# Order by disorder on the bcc lattice: no term linear in $\cos\theta$

## Setup and conventions

- Lattice: bcc, cube edge 1. Sublattice A sits at integer points $\mathbf r=(x,y,z)$, sublattice B at $\mathbf r+(\tfrac12,\tfrac12,\tfrac12)$. Each is simple cubic.
- Energy, each bond counted once, $J_1,J_2>0$:

$$H=J_1\sum_{\rm nn}\mathbf S_i\cdot\mathbf S_j+J_2\sum_{\rm nnn}\mathbf S_i\cdot\mathbf S_j .$$

- Spins are classical vectors of length $S$ until the zero-point section. $J_1$ joins A to B (8 neighbours); $J_2$ acts inside A and inside B (6 neighbours).
- Type-II order: with $\eta_{\mathbf r}=(-1)^{x+y+z}$,

$$\mathbf S_A(\mathbf r)=S\eta_{\mathbf r}\mathbf n_A,\qquad \mathbf S_B(\mathbf r)=S\eta_{\mathbf r}\mathbf n_B,\qquad \mathbf n_A\cdot\mathbf n_B=\cos\theta,\quad 0\le\theta\le\pi .$$

Here $\mathbf r$ labels the cell of the B site.

**Classical degeneracy.** Go from an A site to the neighbour at $\tfrac12(\epsilon_1,\epsilon_2,\epsilon_3)$, $\epsilon_i=\pm1$. The two factors $\eta$ multiply to $\epsilon_1\epsilon_2\epsilon_3$. Four neighbours have $+1$ and four have $-1$, so the $J_1$ field on every site cancels. The energy per site is $-3J_2S^2$ for every $\theta$. The competing Néel state, A up and B down, has $-4J_1S^2+3J_2S^2$. Type II is lower for $J_2>2J_1/3$, which is assumed from here on.

**Harmonic modes.** Take $\mathbf n_A,\mathbf n_B$ in the $xy$ plane of spin space and write

$$\mathbf S_i=S\left(\sqrt{1-\beta_i^2}\cos(\varphi_i+\alpha_i),\ \sqrt{1-\beta_i^2}\sin(\varphi_i+\alpha_i),\ \beta_i\right).$$

The area element on the sphere is proportional to $d\alpha_i\,d\beta_i$, so the integration measure is flat in these variables. To second order the energy is

$$E_2=\frac{S^2}{2}\left(\alpha^{T}K\alpha+\beta^{T}M\beta\right).$$

A bond contributes $J_{ij}\cos(\varphi_i-\varphi_j)$ to the off-diagonal part of $K$, but plain $J_{ij}$ to that of $M$. Both have diagonal entries $6J_2$, from the local field. Hence $M$ doesn't contain $\theta$. With $s_i=\sin(k_i/2)$, $c_i=\cos(k_i/2)$ and

$$Q=\sum_i s_i^2,\quad P=\sum_i c_i^2,\quad g=s_xs_ys_z,\quad c=c_xc_yc_z,$$

the Fourier sums over neighbours give $2\times2$ blocks in (A, B):

$$K=4J_2Q\,\mathbb 1+8J_1g\cos\theta\,\sigma_y,\qquad M=4J_2P\,\mathbb 1+8J_1c\,\sigma_x .$$

The eigenvalues of $K$ are

$$\lambda_\pm=4J_2Q\pm8J_1|g|\cos\theta .$$

Below, $\langle\dots\rangle$ is the average over $-\pi<k_i\le\pi$, and $X=J_1/J_2$. The modes of $\alpha$ at $\mathbf k=0$, where $Q=g=0$, and those of $\beta$ at $\mathbf k=(\pi,\pi,\pi)$, where $P=c=0$, rotate whole sublattices and are held fixed.

## Attempt (WRONG)

> **This attempt is wrong.**
>
> 1. $J_1$ couples $\mathbf n_A$ to $\mathbf n_B$, so the leading fluctuation term should be of first order in $J_1$ and proportional to $\mathbf n_A\cdot\mathbf n_B=\cos\theta$.
> 2. The soft branch $\lambda_-$ fluctuates most. Keep it and drop $\lambda_+$.
> 3. A Gaussian integral gives $\tfrac12k_BT\ln\lambda$ per mode. With two sites per cell, the free energy per site is
>
> $$F_{\rm wrong}=\frac{k_BT}{4}\langle\ln\lambda_-\rangle .$$
>
> 4. Expand to first order in $X$:
>
> $$F_{\rm wrong}=\text{const}-\frac{k_BT}{2}XL\cos\theta,\qquad L=\left\langle\frac{|g|}{Q}\right\rangle .$$
>
> 5. **Wrong answer:** $\theta=0$ is the single minimum, and $\theta=\pi$ is the maximum.

## Symptom

Reflect the lattice in the plane $x=0$, which passes through A sites, and carry the spins along unrotated.

- The reflection permutes sites and maps nn bonds to nn bonds, nnn bonds to nnn bonds. $H$ is unchanged.
- On A, $x\to-x$ leaves $\eta$ unchanged: $\mathbf n_A\to\mathbf n_A$.
- On B, $x+\tfrac12\to-x-\tfrac12$, so the cell index becomes $-x-1$ and $\eta$ changes sign: $\mathbf n_B\to-\mathbf n_B$.

The mirror therefore does to the order what time reversal on sublattice B alone would do. It follows that

$$F(\theta)=F(\pi-\theta).$$

A term linear in $\cos\theta$ is forbidden. $F_{\rm wrong}$ assigns different free energies to $\theta=0$ and $\theta=\pi$, two states that the mirror exchanges.

A second constraint follows for classical spins. Reversing all B spins as integration variables gives $F(\theta,J_1)=F(\pi-\theta,-J_1)$. Combined with the mirror, $F(\theta,J_1)=F(\theta,-J_1)$. The first order in $J_1$ vanishes too.

## Faulty line

Line 2. The branch $\lambda_-$ is the softer one for $\cos\theta>0$; for $\cos\theta<0$ the softer one is $\lambda_+$. Under $\theta\to\pi-\theta$ the branches swap, so a sum over both respects the mirror and a single one doesn't. The first-order terms of $\ln\lambda_+$ and $\ln\lambda_-$ are equal and opposite. Line 1 supplied the expectation that made the surviving half look right.

## Mended derivation

### Thermal fluctuations

Keep both branches:

$$F=\text{const}+\frac{k_BT}{4}\langle\ln\lambda_+\lambda_-\rangle
=\text{const}'+\frac{k_BT}{4}\left\langle\ln\left(1-4X^2\cos^2\theta\,\frac{g^2}{Q^2}\right)\right\rangle .$$

- The inequality of arithmetic and geometric means gives $|g|\le(Q/3)^{3/2}$. With $Q\le3$, $|g|/Q\le1/3$. The argument of the logarithm is positive for $X<3/2$, the same condition as $J_2>2J_1/3$.
- At each $\mathbf k$ with $g\ne0$ the logarithm falls as $\cos^2\theta$ grows. The harmonic free energy is thus lowest at $\cos^2\theta=1$ throughout this range of $X$.

To order $X^2$,

$$\boxed{F=\text{const}'-k_BT\,X^2G\cos^2\theta,\qquad G=\left\langle\frac{g^2}{Q^2}\right\rangle}$$

Fluctuations select collinear order, $\theta=0$ or $\theta=\pi$. The sign of $\mathbf n_A\cdot\mathbf n_B$ is an Ising order parameter, odd under the mirror.

The $k_z$ average is elementary. With $a=s_x^2+s_y^2$,

$$G=\left\langle\frac{s_x^2s_y^2}{2\sqrt a\,(1+a)^{3/2}}\right\rangle,\qquad
L=\frac2\pi\left\langle\frac{|s_xs_y|}{\sqrt{1+a}}\,\operatorname{arsinh}\frac1{\sqrt a}\right\rangle .$$

Numerically $G=$ 0.0291 and $L=$ 0.142.

### Zero-point fluctuations

Now let the spins be quantum spins in linear spin-wave theory at $T=0$. The variable $\hbar S\beta_i$ is conjugate to $\alpha_i$, so $(\hbar\omega)^2$ are the eigenvalues of $S^2MK$:

$$(\hbar\omega_\pm)^2=16J_2^2S^2\left[PQ\pm2X\sqrt{P^2g^2\cos^2\theta+Q^2c^2-4X^2g^2c^2\cos^2\theta}\right].$$

The zero-point energy per site is $\tfrac14\langle\hbar\omega_++\hbar\omega_-\rangle$ plus terms free of $\theta$. To order $X^2$, its $\theta$-dependent part is

$$E_{\rm zp}(\theta)=-J_2S\,X^2Z\cos^2\theta,\qquad Z=\left\langle\frac{g^2\sqrt P}{Q^{3/2}}\right\rangle>0 .$$

The first order cancels between the branches again. Zero-point motion also selects collinear order.

### Dilution

Return to classical spins and remove a fraction $\rho$ of the sites at random. Work to first order in $\rho$ and second order in $J_1$.

- A vacancy on A unbalances the $J_1$ field on its 8 B neighbours. Each feels an in-plane torque of size $J_1S^2\sin\theta$ with sign pattern $\epsilon_1\epsilon_2\epsilon_3$, up to a common sign.
- The Fourier transform of this pattern has magnitude $8J_1S^2|g|\sin\theta$. The stiffness of B at zeroth order in $J_1$ is $4J_2S^2Q$.
- Relaxation lowers the energy per vacancy by half of torque squared over stiffness:

$$\Delta E=-\frac12\left\langle\frac{64J_1^2S^4g^2\sin^2\theta}{4J_2S^2Q}\right\rangle=-8J_2S^2X^2D\sin^2\theta,\qquad D=\left\langle\frac{g^2}{Q}\right\rangle .$$

A vacancy on B gives the same. Since $\sin^2\theta=1-\cos^2\theta$, the energy per site gains

$$E_{\rm dil}(\theta)=+\mu\cos^2\theta,\qquad \mu=8\rho J_2S^2X^2D .$$

Dilution selects $\theta=\pi/2$. The $k_z$ average gives

$$D=\left\langle s_x^2s_y^2\left(1-\sqrt{\frac a{1+a}}\right)\right\rangle=\text{0.0583} .$$

Adding the thermal term at leading order, the coefficient of $\cos^2\theta$ is $\mu-k_BTX^2G$. It changes sign at

$$\rho^*=\frac{k_BT\,G}{8J_2S^2D}.$$

Below $\rho^*$ the classical order is collinear, above it orthogonal.

## Size of the error

Model bcc antiferromagnet of classical spins, all parameters assumed: $J_1=$ 0.4 meV, $J_2=$ 1.0 meV, $S=$ 2.5, $T=$ 2 K. Then $X=$ 0.400, inside the type-II range, and $k_BT/(J_2S^2)=$ 0.0276.

| Free-energy difference per site | Wrong (meV) | Mended (meV) |
|---|---|---|
| $F(\pi)-F(0)$ | 0.00979 | 0 |
| $F(\pi/2)-F(0)$ | 0.00490 | 8.01 × 10⁻⁴ |

- The second row is wrong by the factor

$$\frac{L}{2XG}=\text{6.11},$$

which grows as $1/X$ when $J_1$ is reduced.
- The first row is an error of kind: a splitting between two states that are equal by symmetry.

Keeping both branches instead of $\lambda_-$ alone removes the term linear in $\cos\theta$, as the plot of the leading-order thermal free energy against $\theta$ shows, without vacancies and at fixed $J_1=$ 0.4 meV, $J_2=$ 1.0 meV, $S=$ 2.5 and $T=$ 2 K. The wrong curve climbs all the way from $\theta=0$ to $\theta=\pi$. The mended one is a much lower hump, symmetric about $\theta=\pi/2$, with equal minima at the two collinear states.

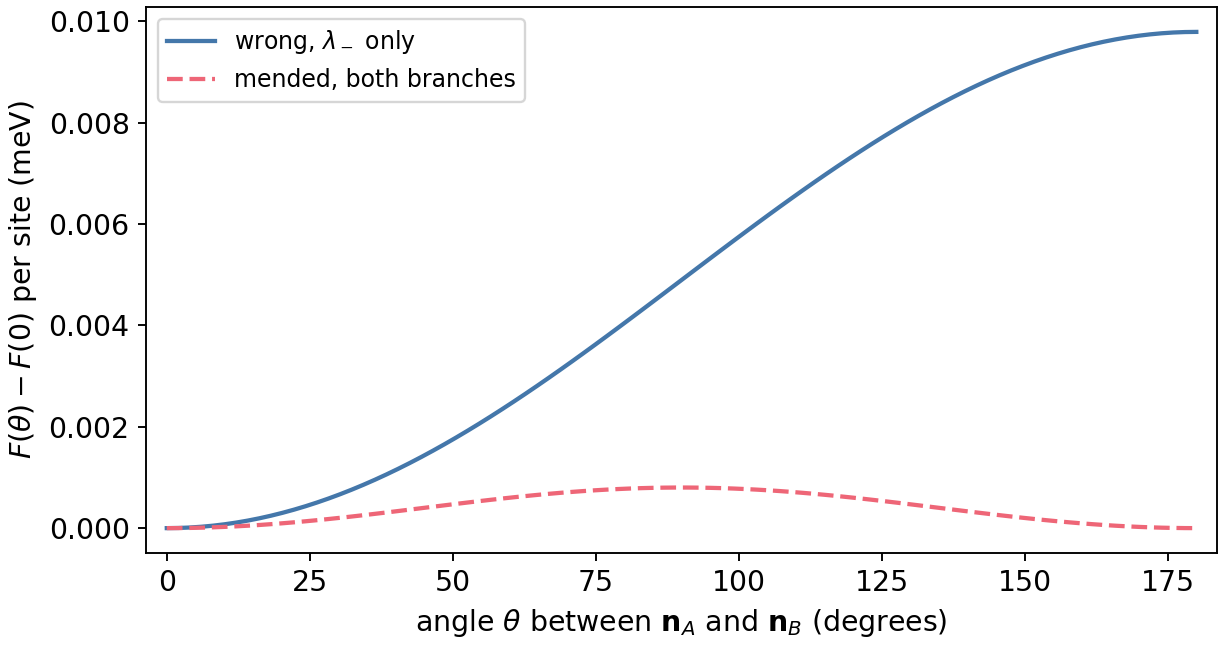

**With vacancies.** Take an assumed $\rho=$ 2 %. The threshold is $\rho^*=$ 0.172 %, so the mended result is orthogonal order, $\theta=\pi/2$.

The wrong linear term, combined with dilution, gives $-\tfrac12k_BTXL\cos\theta+\mu\cos^2\theta$. Its minimum lies at

$$\cos\theta=\frac{k_BTXL}{4\mu},$$

that is, at $\theta=$ 74.8 degrees. The slip turns orthogonal order into a canted state that the mended free energy doesn't have.